# Closed-form states of the decatic oscillator

We look for bound states of

$$-\psi''+V\psi=E\psi,\qquad V=x^{10}+2Ax^8+(A^2+2B)x^6+cx^4+dx^2 \tag{1}$$

on the whole real line. Length and energy are dimensionless, and $A,B,c,d$ are real. Every even polynomial of degree ten with leading coefficient 1 and $V(0)=0$ can be written this way: the $x^8$ coefficient fixes $A$, and the $x^6$ coefficient then fixes $B$.

Since $V$ is even and grows without bound, the levels are discrete and nondegenerate, and each eigenfunction is even or odd. By the oscillation theorem, the $k$-th excited state has $k$ nodes.

## Problem 1. Remove the three highest powers

Write $\psi=f\,e^{-W}$, where $w=W'$ is an odd polynomial and $W(0)=0$. Choose $w$ so that $e^{-W}$ decays and the $x^{10}$, $x^8$ and $x^6$ terms of $V$ drop out of the equation for $f$.

*Predict: what degree must $w$ have?*

**Solution.** Differentiating twice turns (1) into

$$-f''+2wf'+(V-w^2+w')f=Ef.$$

To cancel $x^{10}$, $w$ must have degree five and leading coefficient $\pm1$. Decay selects the plus sign. Matching the next two powers gives $w=x^5+Ax^3+Bx$, since then

$$w^2=x^{10}+2Ax^8+(A^2+2B)x^6+2ABx^4+B^2x^2.$$

Hence

$$W=\frac{x^6}{6}+\frac{Ax^4}{4}+\frac{Bx^2}{2}.$$

With $w'=5x^4+3Ax^2+B$, the equation for $f$ becomes $\mathcal Hf=Ef$, where

$$\mathcal Hf=-f''+2wf'+\left[(c-2AB+5)x^4+(d-B^2)x^2+3Ax^2+B\right]f. \tag{2}$$

The $x^6$ term dominates $W$ at large $|x|$, so any nonzero polynomial solution $f$ gives a normalisable state, whatever the signs of $A$ and $B$.

## Problem 2. Make the series stop

By parity, a polynomial solution has the form

$$f=x^pP_n(x^2),\qquad P_n(y)=\sum_{k=0}^{n}a_ky^k,\qquad a_n\neq0,$$

with $p=0$ for even states and $p=1$ for odd states. Find the condition imposed by the highest power of $x$.

*Predict: will this condition contain the energy?*

**Solution.** Apply (2) to a single power:

$$\begin{aligned}\mathcal Hx^m={}&-m(m-1)x^{m-2}+(2m+1)Bx^m\\&+\left[d-B^2+(2m+3)A\right]x^{m+2}\\&+(c-2AB+2m+5)x^{m+4}.\end{aligned} \tag{3}$$

Let $\nu=2n+p$ be the degree of $f$. The term $x^{\nu+4}$ arises from the leading term of $f$ and has nothing to cancel against, so its coefficient must vanish:

$$c=2AB-(4n+2p+5). \tag{4}$$

The energy does not appear. Read backwards, (4) is a test on a given potential: the number

$$\nu=\tfrac12(2AB-c-5) \tag{5}$$

must be a non-negative integer. That integer fixes both $n$ and $p$, so one potential cannot have polynomial solutions of both parities.

## Problem 3. Derive the Magyari system

Impose (4) and find the equations for the coefficients $a_k$.

*Predict: how many coefficients does each equation link, and how many equations are there?*

**Solution.** By (3), the power $x^{2j+p}$ receives contributions from $a_{j+1}$, $a_j$, $a_{j-1}$ and $a_{j-2}$. For the last of these, $m=2j+p-4$, and (4) reduces its factor to $-4(n-j+2)$. Therefore

$$\begin{aligned}&-(2j+p+2)(2j+p+1)\,a_{j+1}+\left[(4j+2p+1)B-E\right]a_j\\&\quad+\left[d-B^2+(4j+2p-1)A\right]a_{j-1}-4(n-j+2)\,a_{j-2}=0,\end{aligned} \tag{6}$$

where $a_k=0$ for $k<0$ and for $k>n$. The row $j=n+2$ is satisfied identically, because its factor $n-j+2$ vanishes. The rows $j=0,1,\dots,n+1$ remain. They form the Magyari system: **$n+2$ four-term equations for $n+1$ coefficients**.

*Predict: can a choice of $E$ alone be expected to satisfy them?*

The equations are homogeneous, so the coefficients supply $n$ free ratios. Together with $E$ this makes $n+1$ unknowns, one fewer than the number of equations. We therefore treat $d$ as an unknown too.

The factor multiplying $a_{j+1}$ is nonzero for every $j\ge0$. Thus $a_0=0$ would force $f=0$, and we may set $a_0=1$. Rows $0$ to $n-1$ then give $a_1,\dots,a_n$ in turn as polynomials in $E$ and $d$. Rows $n$ and $n+1$ are two polynomial conditions that fix $E$ and $d$ together. Each solution pair $(E,d)$ determines $P_n$ up to normalisation.

## Problem 4. Solve the case $n=0$

Find $c$, $d$ and $E$ for $\psi=x^pe^{-W}$.

*Predict: which row gives the energy, and which restricts the potential?*

**Solution.** Rows $j=0$ and $j=1$ of (6) read

$$\left[(2p+1)B-E\right]a_0=0,\qquad\left[d-B^2+(2p+3)A\right]a_0=0.$$

Together with (4), they give

$$c=2AB-(2p+5),\qquad d=B^2-(2p+3)A,\qquad E=(2p+1)B.$$

For $p=0$ the function has no node and is the ground state. For $p=1$ it has one node and is the first excited state of a different potential.

## Problem 5. Solve the case $n=1$

Choose the normalisation $P_1(y)=y-z$, so that $a_1=1$ and $a_0=-z$. Reduce the system to one equation for $z$.

*Predict: what degree will that equation have?*

**Solution.** For $p=0$ and $p=1$ we have $(p+1)(p+2)=4p+2$. The three rows are then

$$\begin{aligned}-(4p+2)-z\left[(2p+1)B-E\right]&=0,\\(2p+5)B-E-z\left[d-B^2+(2p+3)A\right]&=0,\\d-B^2+(2p+7)A+4z&=0.\end{aligned}$$

The first row excludes $z=0$. The first and third rows give

$$E=(2p+1)B+\frac{4p+2}{z},\qquad d=B^2-(2p+7)A-4z. \tag{7}$$

Substitution in the second row yields $4B-(4p+2)/z+4Az+4z^2=0$, which is the cubic

$$z^3+Az^2+Bz=p+\tfrac12. \tag{8}$$

There are at most three pairs $(E,d)$. A real potential requires a real root, and distinct roots give distinct values of $d$, hence distinct potentials. The state $\psi=x^p(x^2-z)e^{-W}$ has $p$ nodes if $z<0$ and $p+2$ nodes if $z>0$.

## Problem 6. Count the pairs for any $n$

For fixed $A$, $B$, $n$ and $p$, bound the number of pairs $(E,d)$. Hint: consider the product $P_n(y_1)P_n(y_2)$.

*Predict: the bounds for $n=0$ and $n=1$ are 1 and 3. What comes next?*

**Solution.** Put $y=x^2$ in (2) and use (4). The equation for $P_n$ becomes

$$\mathcal LP_n=(E-d\,y)P_n,$$

where

$$\begin{aligned}\mathcal L={}&-4y\,\partial_y^2+\left[4(y^3+Ay^2+By)-4p-2\right]\partial_y\\&-4ny^2+\left[(2p+3)A-B^2\right]y+(2p+1)B\end{aligned}$$

contains neither $E$ nor $d$. Let $\Phi=P_n(y_1)P_n(y_2)$, and let $\mathcal L_1$ and $\mathcal L_2$ be this operator acting on $y_1$ and on $y_2$. Then

$$\mathcal L_1\Phi=(E-d\,y_1)\Phi,\qquad\mathcal L_2\Phi=(E-d\,y_2)\Phi.$$

*Predict: which combinations isolate $d$ and $E$?*

Eliminating one parameter at a time gives

$$\frac{1}{y_1-y_2}(\mathcal L_2-\mathcal L_1)\Phi=d\,\Phi,\qquad\frac{1}{y_1-y_2}(y_1\mathcal L_2-y_2\mathcal L_1)\Phi=E\,\Phi.$$

So $\Phi$ is a joint eigenfunction of two fixed linear operators on the rational functions of $y_1$ and $y_2$. For any finite set of distinct pairs, choose a number $t$ such that the values $E+td$ all differ. The corresponding products $\Phi$ are eigenfunctions of one operator with distinct eigenvalues, so they are linearly independent.

Each $\Phi$ is a symmetric polynomial of degree $n$ in each variable. It lies in the space spanned by $y_1^iy_2^k+y_1^ky_2^i$ with $0\le i\le k\le n$. Counting these basis functions shows that there are **at most**

$$\frac{(n+1)(n+2)}{2}$$

**pairs** $(E,d)$, complex ones included. The sequence begins 1, 3, 6. For every $d$ outside this finite set, (1) has no state of the chosen polynomial form.

## Problem 7. Test a model of the NH₃ inversion curve

Model the inversion as one-dimensional motion of the nitrogen atom along the axis of a rigid triangle of hydrogen atoms. Let $s$ be its signed distance from their plane. With $m_{\rm H}=1.008$ amu and $m_{\rm N}=14.007$ amu, the reduced mass is

$$\mu=\frac{m_{\rm H}m_{\rm N}}{m_{\rm H}+m_{\rm N}/3}=2.487\ \text{amu}.$$

Represent a tenth-degree fit of the inversion curve by

$$H=-\frac{\hbar^2}{2\mu}\,\partial_s^2+\sum_{k=2,4,6,8,10}u_k\left(\frac{s}{s_0}\right)^k.$$

The energy zero is the planar geometry. The length $s_0=0.4$ Å and the following coefficients are assumed, so all results below belong to the model and not to real ammonia.

| $k$ | 2 | 4 | 6 | 8 | 10 |
|---|---|---|---|---|---|
| assumed $u_k$ (meV) | −90 | −350 | 130 | 60 | 5 |

Does this curve have a state of the form polynomial times $e^{-W}$?

*Predict: which coefficients are needed for the first test?*

**Solution.** Set $s=\ell x$ and measure energy in units of $\mathcal E=\hbar^2/(2\mu\ell^2)$. The coefficient of $x^k$ becomes $v_k=u_k(\ell/s_0)^k/\mathcal E$. Requiring $v_{10}=1$ gives

$$\ell=s_0\left(\frac{\hbar^2}{2\mu s_0^2u_{10}}\right)^{1/12}=0.4016\ \text{Å},\qquad\mathcal E=5.209\ \text{meV}.$$

Comparison with (1) yields

$$A=\frac{v_8}{2}=5.951,\qquad B=\frac{v_6-A^2}{2}=−4.919,$$

$$c=v_4=−68.30,\qquad d=v_2=−17.42.$$

Test (5) uses every coefficient except $u_2$ and gives $\nu=2.38$. This is not an integer, so the curve has no such state.

## Problem 8. Adjust the curve

Keep $u_6$, $u_8$ and $u_{10}$. Change $u_4$ to reach the nearest integer $\nu$, then change $u_2$ as little as possible to obtain a closed-form state. Find its energy and the shape of the adjusted curve.

*Predict: will the solutions of the cubic be levels of one curve?*

**Solution.** The quantities $\ell$, $\mathcal E$, $A$ and $B$ are unchanged. The nearest integer is $\nu=2$, so $n=1$ and $p=0$. Equation (4) requires $c=2AB-9=-67.54$, which corresponds to $u_4=-346.1$ meV.

The cubic (8) has three real roots, so the bound of Problem 6 is reached. By (7), they belong to three different curves:

| $z$ | $d$ | $u_2$ (meV) | level $\mathcal EE$ (meV) | nodes |
|---|---|---|---|---|
| −6.676 | 9.242 | 47.8 | -27.18 | 0 |
| −0.09165 | −17.10 | -88.3 | -139.31 | 0 |
| 0.8171 | −20.73 | -107.1 | -12.87 | 2 |

The second row lies closest to the assumed $u_2$. Adopting it changes $u_4$ by 1.1 % and $u_2$ by 1.8 %. Its state,

$$\psi=(x^2+0.09165)\,e^{-W},$$

has no node and is therefore the ground state.

The stationary points of $V$ away from $x=0$ satisfy, with $y=x^2$,

$$5y^4+8Ay^3+3(A^2+2B)y^2+2cy+d=0.$$

The first three coefficients are positive and the last two are negative. By Descartes' rule of signs there is a single positive root, so the curve is a double well. Its minima lie at $s=\pm0.423$ Å, and its barrier is 247.3 meV high. The ground level lies 107.9 meV above the minima and 139.3 meV below the barrier top.

The closed-form state has one peak in each well and is small, but not zero, under the barrier at the planar geometry. The figure shows the adjusted curve, with $u_4=-346.1$ meV and $u_2=-88.3$ meV, together with $\psi^2$, drawn on an arbitrary scale upward from the ground level at $-139.3$ meV.

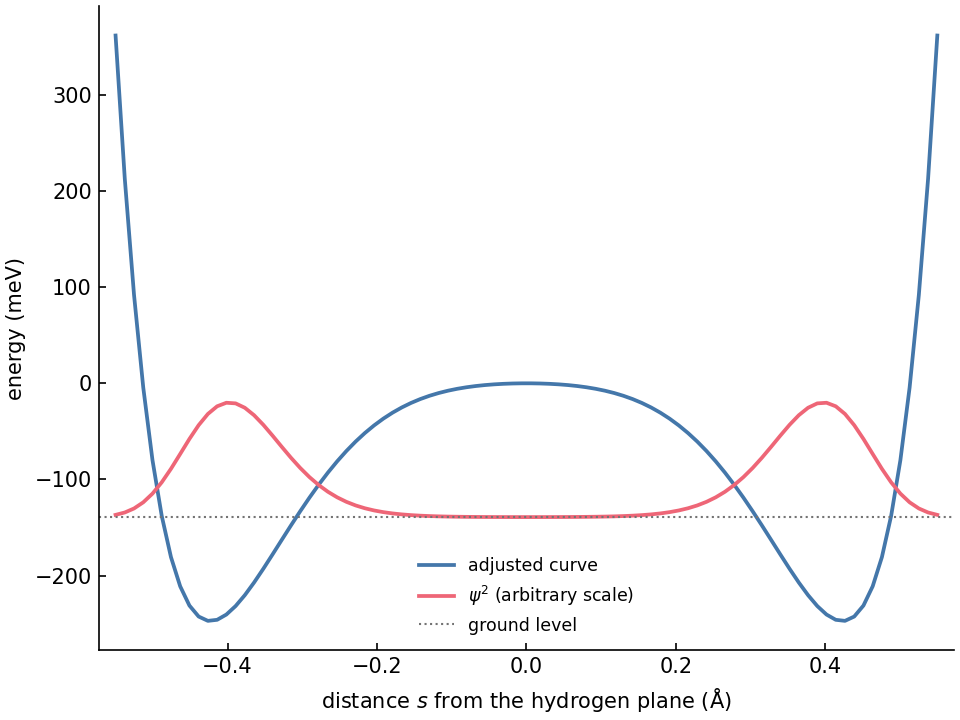

## Problem 9. Return to the original fit

Use the closed-form state to bound the ground level of the unadjusted curve. Then decide whether the method also supplies the odd partner of the adjusted ground state, and with it the inversion splitting.

*Predict: is the bound an upper or a lower one?*

**Solution.** The original dimensionless potential exceeds the adjusted one by $\Delta c\,x^4+\Delta d\,x^2$, with $\Delta c=-0.757$ and $\Delta d=-0.321$. Taking $\psi$ as a trial function, the variational principle gives an upper bound on the original ground level:

$$E_{\rm fit}\le E+\Delta c\,\langle x^4\rangle+\Delta d\,\langle x^2\rangle.$$

Numerical integration with the normalised weight $\psi^2$ gives $\langle x^2\rangle=0.9316$ and $\langle x^4\rangle=0.9709$. Hence $\mathcal EE_{\rm fit}\le-144.69$ meV.

As a check, diagonalise $H$ in a sinc basis on 51 equally spaced points covering $|s|\le2s_0$. The ground level of the adjusted curve comes out at -139.31 meV, in agreement with (7). That of the original curve is -144.74 meV, which obeys the bound.

An odd polynomial solution would require odd $\nu$, whereas the adjusted curve has $\nu=2$. The Magyari system therefore gives the lower member of the model's inversion doublet in closed form, and its odd partner is not of this form. The diagonalisation places that partner 0.090 meV above the ground level of the adjusted curve.